\section*{Spin temperature of a bent dihydride from four rotational levels}

The two protons of a molecule H$_2$X couple either to total nuclear spin 1 (ortho, three spin states) or to total spin 0 (para, one spin state). In equilibrium the ortho-to-para ratio depends on temperature. The \emph{spin temperature} of a reading of this ratio is the temperature at which the equilibrium ratio equals the reading. We calculate it and its error for a model of a dihydride process gas of the H$_2$O type, both in the vibrational ground state and with one quantum of the antisymmetric stretch $\nu_3$. A four-level model is solved in closed form and then compared with the complete rotor.

\subsection*{Premises and conventions}

The gas is ideal and in equilibrium at temperature $T$, including the exchange between ortho and para. The molecule is bent, with two equal bonds and a totally symmetric electronic state. It rotates as a rigid body and vibrates harmonically, with no coupling between the two motions, so both vibrational states have the same rotational constants. The energy does not depend on nuclear spin. The spin of X multiplies all populations by one factor and is dropped.

Energies are divided by Boltzmann's constant and quoted in kelvin, and angular momenta are in units of $\hbar$. The rotational Hamiltonian is
\begin{equation}
H=AJ_a^2+BJ_b^2+CJ_c^2,\qquad A>B>C,\qquad \frac1C=\frac1A+\frac1B .
\label{eq:H}
\end{equation}
The last relation holds because the moments of inertia of a planar body satisfy $I_c=I_a+I_b$. We take the twofold symmetry axis to be the $b$ axis.

For numbers we use the assumed values $A=$ 40 K and $B=$ 20 K, which give $C=$ 13.3 K. All numerical results belong to this model molecule.

\subsection*{Which levels are ortho}

For angular momentum $J$, use the basis $|K\rangle$, where $K=-J,\dots,J$ is the projection on the $b$ axis. With a suitable choice of phases, the nonzero matrix elements of $H$ are
\begin{equation}
\begin{aligned}
\langle K|H|K\rangle&=BK^2+\tfrac12(A+C)\,[J(J+1)-K^2],\\
\langle K\pm1|H|K\mp1\rangle&=\tfrac14(C-A)\sqrt{[J(J+1)-K^2]^2-K^2}.
\end{aligned}
\label{eq:matrix}
\end{equation}
The $2J+1$ eigenvalues form the shell $J$. Each of these levels has a further degeneracy $2J+1$ from the orientation in space.

A rotation by $\pi$ about $b$ multiplies $|K\rangle$ by $p=(-1)^K$. Since $H$ changes $K$ by 0 or 2, each level has a definite $p$. We call it even for $p=+1$ and odd for $p=-1$. The standard labels $J_{K_aK_c}$ give the magnitudes of the projections on $a$ and $c$ in the prolate and oblate limits. By the correlation rule for asymmetric tops, the levels of a shell run in ascending energy as $J_{0,J},\,J_{1,J},\,J_{1,J-1},\,J_{2,J-1},\dots,J_{J,0}$, and
\begin{equation}
p=(-1)^{K_a+K_c}.
\label{eq:p}
\end{equation}
Thus $p$ alternates from level to level within a shell, starting with $(-1)^J$.

Exchanging the protons has three effects. It turns the molecular frame by $\pi$ about $b$, which gives the factor $p$. It reverses the antisymmetric stretch coordinate, the difference of the two bond lengths, which gives $(-1)^{v_3}$ for $v_3$ quanta. It also swaps the spins, which gives $\sigma=+1$ for ortho and $\sigma=-1$ for para. Protons are fermions, so
\begin{equation}
\sigma\,(-1)^{K_a+K_c+v_3}=-1 .
\label{eq:pauli}
\end{equation}
In the ground state the ortho levels are those with $K_a+K_c$ odd. In the state $v_3=1$ the assignment is reversed, and the ortho levels have $K_a+K_c$ even.

\subsection*{The ratio and its error}

Define the partition functions of the even and odd levels, without spin weights, as
\begin{equation}
Z_\pm=\sum_{\text{levels with }p=\pm1}(2J+1)\,e^{-E/T}.
\label{eq:Z}
\end{equation}
Let $R_0$ and $R_1$ be the ortho-to-para ratios among the molecules with $v_3=0$ and $v_3=1$. The vibrational Boltzmann factor cancels within each state, and Eq.~\eqref{eq:pauli} places the spin weight 3 on opposite classes:
\begin{equation}
R_0=\frac{3Z_-}{Z_+},\qquad R_1=\frac{3Z_+}{Z_-},\qquad R_0R_1=9 .
\label{eq:R}
\end{equation}
Differentiating Eq.~\eqref{eq:Z} gives $d\ln Z_\pm/dT=\langle E\rangle_\pm/T^2$, where $\langle E\rangle_\pm$ is the thermal mean energy within a class. Hence
\begin{equation}
\frac{d\ln R_0}{dT}=-\frac{d\ln R_1}{dT}=\frac{G}{T^2},\qquad G=\langle E\rangle_--\langle E\rangle_+ .
\label{eq:G}
\end{equation}
Let a reading have the relative uncertainty $\varepsilon$, meaning an uncertainty $\varepsilon$ in $\ln R$. The linearised error of the spin temperature is then
\begin{equation}
\delta T=\frac{\varepsilon\,T^2}{|G|}.
\label{eq:dT}
\end{equation}
At equal $T$ and $\varepsilon$ it is the same for both vibrational states.

\subsection*{The four-level model}

The shell $J=0$ is a single even level at $E=0$. The smallest truncation $J\le N$ that contains both spin species is therefore $J\le1$. For $J=1$, in the basis $K=1,0,-1$, Eq.~\eqref{eq:matrix} reads
\begin{equation}
H=\begin{pmatrix}
B+\frac12(A+C)&0&\frac12(C-A)\\
0&A+C&0\\
\frac12(C-A)&0&B+\frac12(A+C)
\end{pmatrix}.
\end{equation}
The state $|0\rangle$ is even and has energy $A+C$. The sum and the difference of $|1\rangle$ and $|-1\rangle$ are odd and have energies $B+C$ and $A+B$. The four levels are:

\begin{center}
\begin{tabular}{ccccccc}
\hline
Level & Energy & Value (K) & $2J+1$ & $p$ & $v_3=0$ & $v_3=1$\\
\hline
$0_{00}$ & $0$ & 0 & 1 & $+1$ & para & ortho\\
$1_{01}$ & $B+C$ & 33.3 & 3 & $-1$ & ortho & para\\
$1_{11}$ & $A+C$ & 53.3 & 3 & $+1$ & para & ortho\\
$1_{10}$ & $A+B$ & 60 & 3 & $-1$ & ortho & para\\
\hline
\end{tabular}
\end{center}

With the abbreviations $\Delta=B+C$, $w=e^{-(A-C)/T}$ and $y=e^{-(A+C)/T}$, the partition functions are $Z_+=1+3y$ and $Z_-=3e^{-\Delta/T}(1+w)$. Equation~\eqref{eq:R} becomes
\begin{equation}
R_0=9\,e^{-\Delta/T}\,\frac{1+w}{1+3y},\qquad
R_1=e^{\Delta/T}\,\frac{1+3y}{1+w}.
\label{eq:four}
\end{equation}

\paragraph{Low temperature.} As $T\to0$, both $w$ and $y$ vanish, and
\begin{equation}
R_0\simeq 9\,e^{-\Delta/T},\qquad R_1\simeq e^{\Delta/T}.
\label{eq:low}
\end{equation}
In the ground state the prefactor 9 is the spin weight 3 times the orientational weight 3 of $1_{01}$. In the $\nu_3$ state the spin weight sits on $0_{00}$ and cancels the orientational weight of $1_{01}$, leaving the prefactor 1. The cold ground state is para, whereas the cold $\nu_3$ state is ortho. Inverting Eq.~\eqref{eq:low} gives the spin temperatures $\Delta/\ln(9/R_0)$ and $\Delta/\ln R_1$.

\paragraph{High temperature.} As $T\to\infty$, each Boltzmann factor tends to 1 and the partition functions count states. There are four even and six odd states, so the ratios saturate at $R_0=9/2$ and $R_1=2$.

\paragraph{Uniqueness of the spin temperature.} The difference of mean energies is
\begin{equation}
G=B+C+(A-C)\frac{w}{1+w}-(A+C)\frac{3y}{1+3y}.
\label{eq:Gfour}
\end{equation}
It tends to $\Delta$ at low temperature and to $G_\infty=B-\frac14(A+C)$ at high temperature. Because $w>y$, replacing $w$ by $y$ in Eq.~\eqref{eq:Gfour} gives a lower bound $g(y)$. For $0\le y\le1$ we have $1+3y\le2(1+y)$, and so
\begin{equation}
g'(y)=\frac{A-C}{(1+y)^2}-\frac{3(A+C)}{(1+3y)^2}\le\frac{A-7C}{4(1+y)^2}.
\end{equation}
If $A\le7C$, then $g$ does not increase with $y$, and $G\ge g(1)=G_\infty$. Our constants satisfy this condition and give the positive value $G_\infty=$ 6.67 K. Therefore $R_0$ rises and $R_1$ falls monotonically with $T$, and each reading between the limiting values corresponds to one temperature.

\paragraph{Divergence of the error.} Inserting the two limits of $G$ into Eq.~\eqref{eq:dT} gives
\begin{equation}
\delta T\simeq\frac{\varepsilon T^2}{B+C}\quad(T\to0),\qquad
\delta T\simeq\frac{\varepsilon T^2}{B-\frac14(A+C)}\quad(T\to\infty).
\end{equation}
As the ratio saturates, both $\delta T$ and the relative error $\delta T/T$ grow without bound.

\subsection*{Comparison with the complete rotor}

Since $J_a^2+J_b^2+J_c^2=J(J+1)$, Eq.~\eqref{eq:H} confines the levels of a shell to
\begin{equation}
CJ(J+1)\le E\le AJ(J+1).
\label{eq:bounds}
\end{equation}

\paragraph{The low-temperature law is unchanged.} The planar relation with $A>B$ gives $C>B/2$. The levels with $J\ge2$ therefore lie at or above $6C$, which exceeds $B+C$. Thus $0_{00}$ and $1_{01}$ remain the lowest levels of their classes, and Eq.~\eqref{eq:low} holds for the complete rotor as $T\to0$.

\paragraph{The plateau depends on the number of shells.} In shell $J$ the even levels outnumber the odd ones by $(-1)^J$. Keeping the shells $J\le N$, the total number of rotational states and the excess of even states are
\begin{equation}
\sum_{J=0}^N(2J+1)^2=\tfrac13(N+1)\,q,\qquad
\sum_{J=0}^N(-1)^J(2J+1)=(-1)^N(N+1),
\end{equation}
with $q=(2N+1)(2N+3)$. The plateau of the truncated model is
\begin{equation}
R_0(T\to\infty)=3\,\frac{q-3(-1)^N}{q+3(-1)^N}.
\end{equation}
This equals $9/2$ for $N=1$, 2.53 for $N=2$ and 3.30 for $N=3$. The values alternate about 3 and converge to it. The height $9/2$ in the four-level model thus results from cutting off the spectrum.

\paragraph{The complete rotor saturates at 3.} Within a shell, $p$ alternates while the Boltzmann factors decrease. An alternating sum of decreasing terms is no larger in magnitude than its first term. With Eq.~\eqref{eq:bounds} this gives
\begin{equation}
\begin{aligned}
|Z_+-Z_-|&\le\sum_{J=0}^\infty(2J+1)\,e^{-CJ(J+1)/T}\simeq\frac TC,\\
Z_++Z_-&\ge\sum_{J=0}^\infty(2J+1)^2\,e^{-AJ(J+1)/T}\simeq\sqrt\pi\,\Bigl(\frac TA\Bigr)^{3/2}.
\end{aligned}
\label{eq:sums}
\end{equation}
The forms on the right hold for $T\to\infty$, where the sums become integrals over $J+\frac12$. The quotient of the two bounds vanishes as $T^{-1/2}$. Hence $Z_-/Z_+\to1$, and
\begin{equation}
R_0\to3,\qquad R_1\to3\qquad(T\to\infty).
\label{eq:three}
\end{equation}
Both vibrational states approach the ratio of the spin weights.

\paragraph{The error still diverges.} Jensen's inequality for the exponential gives
\begin{equation}
\frac{Z_\pm(2T)}{Z_\pm(T)}=\bigl\langle e^{E/2T}\bigr\rangle_\pm\ge e^{\langle E\rangle_\pm/2T}.
\end{equation}
Replacing $A$ by $C$ in the second line of Eq.~\eqref{eq:sums} turns it into an upper bound. At high temperature $Z_++Z_-$ therefore lies between two fixed multiples of $T^{3/2}$, and each $Z_\pm$ approaches half of it. The quotient $Z_\pm(2T)/Z_\pm(T)$ stays bounded, so the mean energies, and with them $|G|$, are at most a constant times $T$. By Eq.~\eqref{eq:dT}, $\delta T$ grows at least in proportion to $T$.

\subsection*{Numbers}

Take $\varepsilon=$ 0.02. The four-level columns below follow from Eqs.~\eqref{eq:four}, \eqref{eq:Gfour} and \eqref{eq:dT}. The rotor columns use the eigenvalues of Eq.~\eqref{eq:matrix} for $J\le8$. Omitting the shell $J=8$ changes their entries by less than one part in a thousand.

\begin{center}
\begin{tabular}{c|ccc|ccc}
\hline
 & \multicolumn{3}{c|}{Four levels} & \multicolumn{3}{c}{Rotor}\\
$T$ (K) & $R_0$ & $R_1$ & $\delta T$ (K) & $R_0$ & $R_1$ & $\delta T$ (K)\\
\hline
10 & 0.338 & 26.6 & 0.058 & 0.339 & 26.6 & 0.058\\
20 & 1.78 & 5.06 & 0.27 & 1.76 & 5.11 & 0.28\\
30 & 2.77 & 3.24 & 0.78 & 2.59 & 3.47 & 1.1\\
40 & 3.31 & 2.72 & 1.7 & 2.88 & 3.12 & 3.9\\
60 & 3.79 & 2.37 & 5.0 & 2.99 & 3.01 & 48\\
\hline
\end{tabular}
\end{center}

At 10 K the ratios of the two models agree to better than one part in a thousand. At 60 K the rotor has the larger error $\delta T$, so the four-level model overstates the sensitivity there.

As an example, suppose the $\nu_3$ state gives the reading $R_1=$ 4. The low-temperature formula $\Delta/\ln R_1$ returns 24.0 K, and the four-level model returns 24.0 K. The rotor returns 24.7 K, with an error of 0.54 K.

For the rotor, $\ln(R_1/3)$ has fallen to $\varepsilon$ at $T=$ 45.7 K. By Eq.~\eqref{eq:three}, a reading with $|\ln(R_1/3)|<\varepsilon$ is compatible with arbitrarily high temperatures, so it sets no upper limit on $T$. The four-level model would assign the finite temperature 33.5 K to the reading $R_1=3$, because its curve passes through 3 on the way to its plateau at 2.

Cutting off the spectrum at $J=1$ moves the plateaus away from the limit in Eq.~\eqref{eq:three}, as the plot of $R_0$ and $R_1$ against $T$ shows for $A=$ 40 K and $B=$ 20 K. The two models agree at low temperature, where the ground state is mostly para and the $\nu_3$ state mostly ortho. On warming, the rotor curves, computed with $J\le8$, merge at 3, whereas the four-level curves cross at 33.5 K and continue towards $9/2$ and 2.

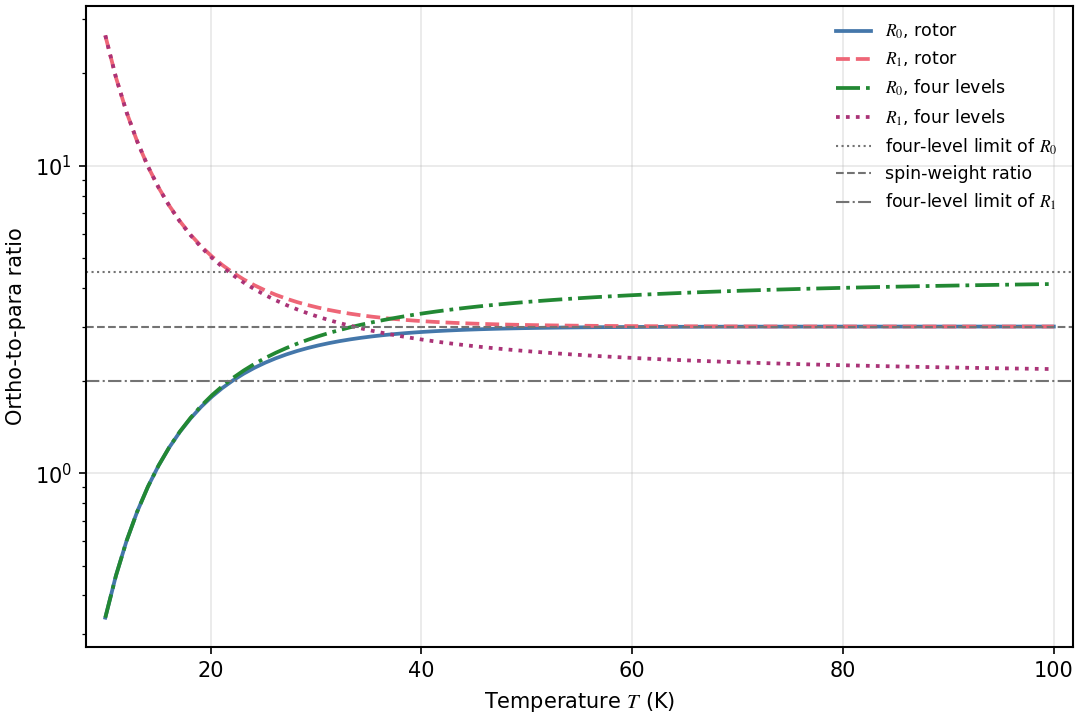

\subsection*{The effect of ignoring the reversal}

Suppose that the populations of the odd and even levels of the $\nu_3$ state are counted correctly, but that the odd levels are called ortho, as in the ground state. The reported ratio is then $1/R_1=R_0/9$. Reading it on the ground-state curve gives an apparent temperature $T_{\mathrm{app}}$ defined by
\begin{equation}
R_0(T_{\mathrm{app}})=\tfrac19R_0(T).
\end{equation}
At low temperature, Eq.~\eqref{eq:low} turns this into
\begin{equation}
\frac1{T_{\mathrm{app}}}=\frac1T+\frac{\ln9}{B+C},
\end{equation}
so the gas appears colder than it is. At high temperature the reported ratio of the complete rotor tends to $1/3$, which corresponds to $T_{\mathrm{app}}=$ 9.95 K. With the wrong assignment, a model gas whose ratio has saturated at 3 is thus given this finite spin temperature, while the correct assignment shows that the reading sets no upper limit.